A model insulator, 2.4 nm thick with parameters close to those of a low-k dielectric, leaks in two ways: by direct tunnelling and by Poole–Frenkel emission, the thermal escape of electrons from traps helped by the field. It runs at 398 K. Two remedies are available:

- **A:** cool to 300 K at the same voltage.
- **B:** stay at 398 K and lower the voltage by 0.09 V, two orange triangles to the left in panel (a).

1. Which remedy cuts the current by the larger factor when the starting voltage is 0.165 V, 0.39 V or 0.66 V (third, eighth and last triangle)?
2. Use panel (b) to explain how the benefit of A depends on voltage. Here $\phi_t$ is the trap depth, $\Delta_{PF}$ its lowering by the field $F$, and $\sigma_0$ a constant conductivity.

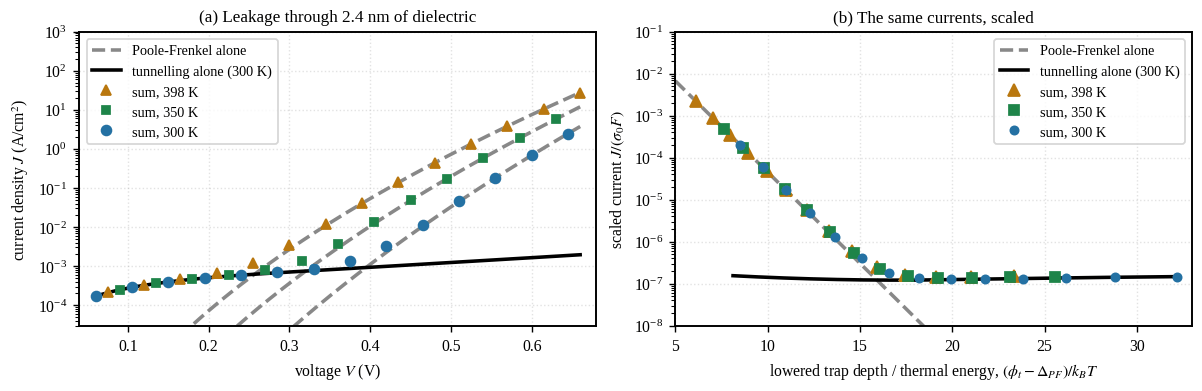

**Solution**

**1.** At 0.165 V the triangle lies almost on the black curve, in line with the blue circles, so A gains almost nothing. Comparing the third triangle with the first shows that B roughly halves the current. B wins.

At 0.39 V the current starts near $4\times10^{-2}$ A/cm². The blue circles on either side put A's result near $1.7\times10^{-3}$, a factor of about 24. B ends near $3.4\times10^{-3}$, a factor of about 12. A wins.

At 0.66 V both remedies end near 4 A/cm², a factor of about 7. Within reading accuracy they tie.

**2.** At fixed voltage $\sigma_0F$ is constant, and cooling multiplies the horizontal coordinate $x$ by $398/300\approx1.33$. On the dashed line, $e^{-x}$, the gain is therefore $e^{0.33x}$: the deeper the remaining trap, the more cooling helps.

- **0.66 V:** $x$ moves from 6.1 to 8.1, still on the slope. The gain is $e^{2.0}\approx7$, small because the field has already made the trap shallow.
- **0.39 V:** $x$ moves from 12.1 to 16.1. The slope alone would give $e^{4.0}\approx55$, but the move ends at the bend, where tunnelling carries about half the current. Hence only about 24.
- **0.165 V:** the move runs along the plateau, where there is little left to freeze out.

Of the three voltages, cooling pays most at the middle one: the trap is still deep, yet emission still dominates at 398 K.

Cost: the calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
